# Delayed moisture peak at a buried interface

A moulded layer that returns to dry storage still carries moisture near its outer surface. Part of it diffuses inward, so the buried interface reaches its highest concentration after the exposure has ended. This page derives the height and time of that peak, and their limits.

## Model and conventions

The layer occupies $0<x<L$. An impermeable pad lies at $x=0$ and the free surface at $x=L$. The concentration $C$ is counted from the level set by dry storage, so the layer starts at $C=0$. The surface is held at $C_s$ for $0<t<t_1$ and at zero afterwards. Transport is one-dimensional Fickian diffusion with the same constant $D$ during exposure and storage. Time $t$ runs from the start of exposure.

## Dimensional analysis

The equation is linear, so concentration counts as a dimension of its own beside length and time. The peak height $C_{\max}$ depends on $C_s,L,D,t_1$. Five quantities and three dimensions leave two groups, and the peak time $t_{\max}$ is treated likewise:

$$\frac{C_{\max}}{C_s}=F(\theta),\qquad \frac{D\,t_{\max}}{L^2}=T(\theta),\qquad \theta=\frac{D t_1}{L^2}.$$

We also use $\tau=Dt/L^2$.

## The interface response

Let $S(\tau)$ be the interface value of $C/C_s$ for an exposure that never ends, and let $g=dS/d\tau$. The Laplace transform of the diffusion equation, with zero flux at the pad, gives

$$\hat g(p)=\frac{1}{\cosh\sqrt p}.$$

Expansion in powers of $e^{-\sqrt p}$ gives a sum over images, and the poles give a sum over modes:

$$g=\sum_{n\ge0}\frac{(-1)^n(2n+1)}{\sqrt\pi\,\tau^{3/2}}e^{-(2n+1)^2/(4\tau)}
=\pi\sum_{n\ge0}(-1)^n(2n+1)e^{-(2n+1)^2\pi^2\tau/4}.$$

Relative to the first term, the second has size $3e^{-2/\tau}$ in the image sum and $3e^{-2\pi^2\tau}$ in the mode sum. The two sizes are equal at $\tau=1/\pi$, which is the crossover between the early and late descriptions.

By superposition, after the exposure

$$\frac{C}{C_s}=S(\tau)-S(\tau-\theta)=\int_{\tau-\theta}^{\tau}g(u)\,du .$$

**There is one peak, and it is delayed.** The product formula for $\cosh\sqrt p$ makes $g$ a convolution of exponential densities. Hence $g$ is positive and log-concave. The interface therefore rises throughout the exposure. Afterwards its slope is $g(\tau)-g(\tau-\theta)$. The ratio $g(\tau)/g(\tau-\theta)$ is analytic and non-increasing, and it runs from infinity to $e^{-\pi^2\theta/4}<1$. It passes 1 once, at the peak.

**The time integral is fixed.** Since $\hat g(0)=1$, integrating $C$ over all time gives $\int_0^\infty C\,dt=C_s t_1$ at the interface. Changing $L$ or $D$ spreads this integral differently in time but leaves its value unchanged.

## Short exposure: $\theta\to0$

Keep the first image, $g_1=\pi^{-1/2}\tau^{-3/2}e^{-1/(4\tau)}$. Its logarithmic slope is

$$(\ln g_1)'=-\frac{3}{2\tau}+\frac{1}{4\tau^2},$$

which vanishes at $\tau=1/6$. There

$$g_1=A=6\sqrt{\frac6\pi}\,e^{-3/2},\qquad \frac{g_1''}{g_1}=-54,\qquad \frac{g_1'''}{g_1}=6^4 .$$

Let $m=\tau-\theta/2$ be the midpoint of the integration window. The peak condition $g_1(m+\theta/2)=g_1(m-\theta/2)$ expands to $g_1'(m)+\theta^2g_1'''(m)/24=0$ at leading order, so $m=1/6+\theta^2$. The window integral is $\theta\,[g_1+\theta^2g_1''/24]$ to the same order. Therefore

$$T=\frac16+\frac\theta2+\theta^2+O(\theta^4),\qquad
F=A\,\theta\left[1-\frac94\theta^2+O(\theta^4)\right].$$

With $A=$ 1.85, the dimensional form is

$$t_{\max}\simeq\frac{L^2}{6D}+\frac{t_1}{2}+\frac{Dt_1^2}{L^2},\qquad C_{\max}\simeq A\,C_s\frac{Dt_1}{L^2}.$$

The second image adds a correction that survives as $\theta\to0$. To first order it shifts $T$ by $-4e^{-12}$ and multiplies $F$ by $1-3e^{-12}$.

## Long exposure: $\theta\to\infty$

Let $s=T-\theta$ be the scaled delay after the return to dry storage. Now $g(\theta+s)$ is given by its first mode and $g(s)$ by its first image. Equating them and taking logarithms gives

$$\frac1s=\pi^2\theta+\pi^2s-6\ln(\pi s).$$

Inserting $s\simeq1/(\pi^2\theta)$ on the right gives the leading correction:

$$s\simeq\frac{1}{\pi^2\theta+6\ln(\pi\theta)} .$$

The height falls short of saturation by the unfilled first mode plus the loss that has already reached the pad:

$$1-F=\frac4\pi e^{-\pi^2(\theta+s)/4}\left[1+\pi^2s^2+O(s^3)\right]
\simeq\frac4\pi e^{-\pi^2\theta/4}\left[1-\frac1{4\theta}\right].$$

## Early and late observation times

During exposure, for $\tau\to0$, the first image gives

$$\frac{C}{C_s}\simeq4\sqrt{\frac\tau\pi}\,e^{-1/(4\tau)}(1-2\tau).$$

Long after exposure, the first mode gives

$$\frac{C}{C_s}\simeq\frac4\pi\left(e^{\pi^2\theta/4}-1\right)e^{-\pi^2\tau/4}.$$

For $\theta\to0$ the next mode multiplies this by $1-3e^{-2\pi^2\tau}$. The decay time is $4L^2/(\pi^2D)$.

## Each parameter in turn

| Varied alone | Short-exposure side | Long-exposure side |
|---|---|---|
| $t_1$ | small $t_1$: height $\propto t_1$, peak time tends to $L^2/(6D)$ | large $t_1$: height tends to $C_s$, delay after exposure $\propto1/t_1$ |
| $D$ | small $D$: height $\propto D$, peak time $\propto1/D$ | large $D$: height tends to $C_s$, delay $\propto1/D^2$ |
| $L$ | large $L$: height $\propto1/L^2$, peak time $\propto L^2$ | small $L$: height tends to $C_s$, delay $\propto L^4$ |
| $C_s$ | height $\propto C_s$, time unchanged | height $\propto C_s$, time unchanged |

The relative height correction $-9\theta^2/4$ scales as $t_1^2$, $D^2$ and $L^{-4}$.

## Where the crossovers lie

The leading heights $A\theta$ and 1 meet at $\theta_c=1/A=$ 0.540. The full solution there gives $F=$ 0.703. The leading delays $1/6$ and $1/(\pi^2\theta)$ meet at $\theta=6/\pi^2=$ 0.608.

The peak height $C_{\max}/C_s$ is plotted against $\theta$ on logarithmic axes, with the leading forms $A\theta$ and 1; in these scaled variables no other parameter remains. The full solution follows $A\theta$ for short exposures, passes below the corner where the two leading forms meet at $\theta_c$, and levels off towards saturation for long ones.

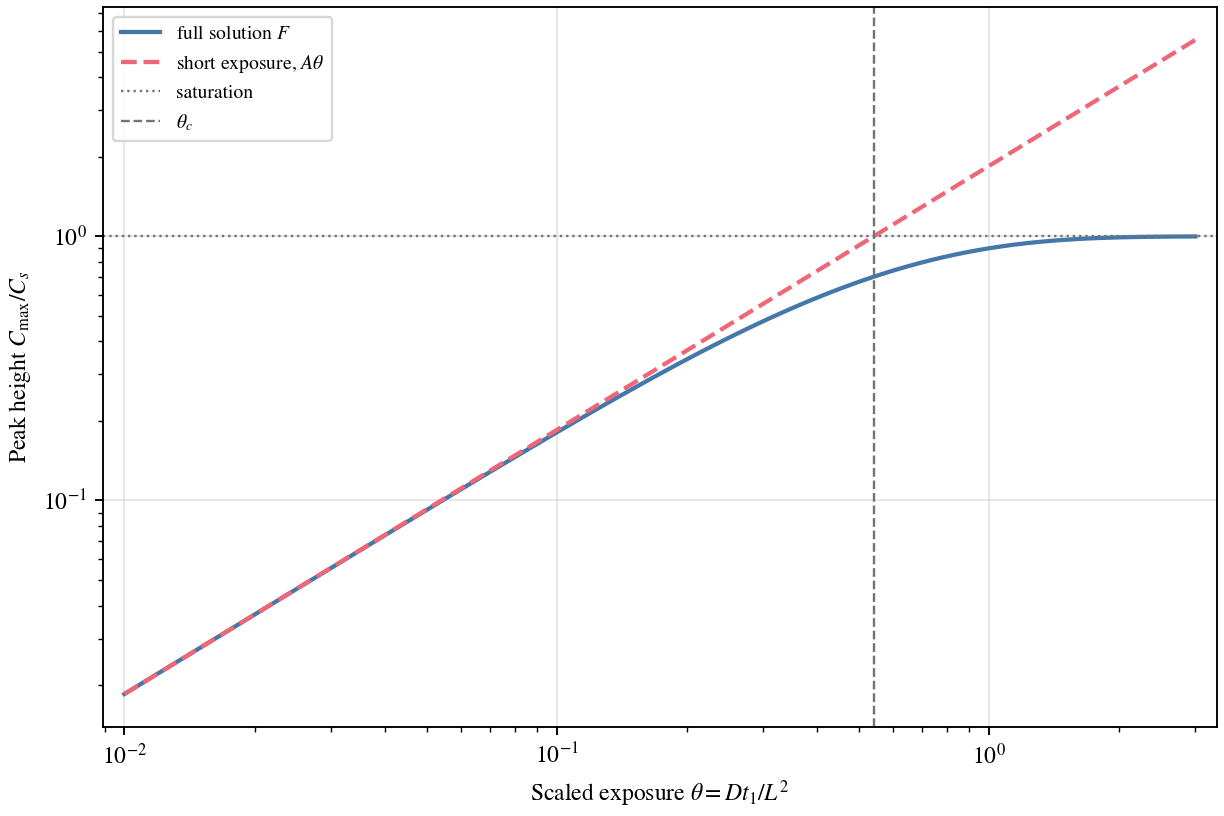

## Numbers for a thick overmoulded module

The exposure lasts one day (86400 s) at 30 °C, and dry storage is at the same temperature. The model assumes $D=$ 5 × 10⁻¹³ m²/s, $C_s=$ 4 kg/m³ and a mould thickness $L=$ 2 mm over the pad. The results below belong to this model module.

- The control group is $\theta=$ 0.0108, on the short-exposure side of $\theta_c$.
- The leading peak time $L^2/(6D)$ is 15.4 days. The full solution gives 15.9 days from the start of exposure.
- The peak height is 0.0799 kg/m³, or 2.00 % of the surface level.
- When exposure ends, the interface is at a fraction 2.0 × 10⁻¹¹ of $C_s$. A reading at that moment misses the later peak.
- The late decay time is 37.5 days.

With the other values fixed, the height crossover lies at an exposure of 50.0 days, at $D=$ 2.50 × 10⁻¹¹ m²/s, or at a thickness of 0.283 mm.

The same one-day exposure for other assumed thicknesses gives:

| $L$ (mm) | $\theta$ | $A\theta$ | Full $F$ | Full peak time (days) |
|---|---|---|---|---|
| 0.2 | 1.08 | 2.00 | 0.919 | 1.04 |
| 0.5 | 0.173 | 0.320 | 0.301 | 1.62 |
| 1 | 0.0432 | 0.0799 | 0.0796 | 4.40 |
| 2 | 0.0108 | 0.0200 | 0.0200 | 15.9 |

In the first row $A\theta$ exceeds 1, while the full height stays below saturation. That layer lies beyond the crossover, and its height follows from the long-exposure side.